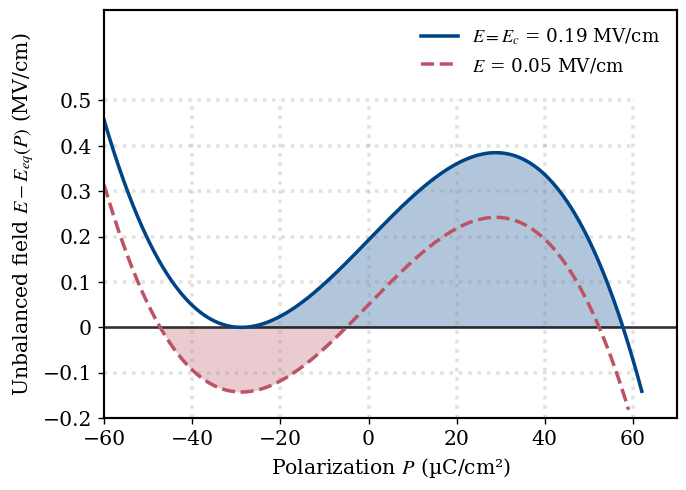

You've read the solid curve as an energy landscape, with the polarization resting in the dip near −29 µC/cm² and a barrier at the hump on the right. But the vertical axis is a field, so the curve works like a force: its height tells you how hard the polarization is being pushed. Above the zero line, $P$ is driven to the right; below it, to the left. So the hump doesn't hold $P$ back: between the dip and the far-right crossing, it's where $P$ is pushed forward hardest.

Resting places are therefore found on the zero line. Try the dashed curve, which has three crossings. At the outer two, a small displacement produces a push back. At the middle one, it produces a push further away, so $P$ can't stay there. A film that starts on the left stays at the leftmost crossing, because the pink region pushes it back.

On the solid curve, the pink region has shrunk to a single point of contact. Raise the field by a hair and the curve clears the line there. Nothing then stops $P$ until the crossing at the far right.

**Your energy is in the figure, but as an area**

While $P$ grows by a small amount $dP$, the voltage source supplies energy $E\,dP$ per unit volume. The material stores only $E_{eq}\,dP$, where $E_{eq}(P)$ is the field that would just hold it at that $P$. The difference becomes heat:

$$\text{heat per volume}=\int (E-E_{eq})\,dP .$$

That is the blue area, and you can measure it by counting grid squares. One square is worth

$$20\ \frac{\mu\text{C}}{\text{cm}^2}\times 0.1\ \frac{\text{MV}}{\text{cm}}=2\ \frac{\text{J}}{\text{cm}^3},$$

since "micro" and "mega" cancel.

Take the column from $P=0$ to $20$. The blue region has an average height of a little under 0.3 MV/cm there, so it fills a little under three squares. Do the same for the other columns, matching up the partly filled squares. You should get between 9 and 10 squares in all, or roughly 19 J/cm³.

With a typical heat capacity of about 3 J/(cm³ K), that would warm a thermally isolated film by

$$\frac{19}{3}\approx 6\ \text{K}$$

in one switch. This is only the friction-like part of the heat. The change in polarization also releases some reversible heat, which this area doesn't include.

**Now the barrier you were looking for**

It's the pink area: the energy per volume needed to carry $P$ from the leftmost crossing to the middle one at 0.05 MV/cm. Count it in the same way. For the next step, you only need to see that it is more than one square.

Could random thermal motion supply that energy? Take a cube of film 100 nm on a side, with a volume of $10^{-15}$ cm³. Even one square's worth of energy comes to

$$2\ \frac{\text{J}}{\text{cm}^3}\times10^{-15}\ \text{cm}^3=2\times10^{-15}\ \text{J}.$$

At room temperature the thermal energy scale $k_BT$ is about $4\times10^{-21}$ J, so the barrier is over 500,000 times larger. The cube will not flip as one block at this field.

Yet 0.05 MV/cm is a reasonable rough switching field for a real film. The curves describe a simplified model, with rough values for lead zirconate titanate, in which the whole film changes together and $P$ keeps to one axis. Real films usually get round the pink barrier by reversing a small region first, then letting it grow. The barrier you count belongs to switching everything at once.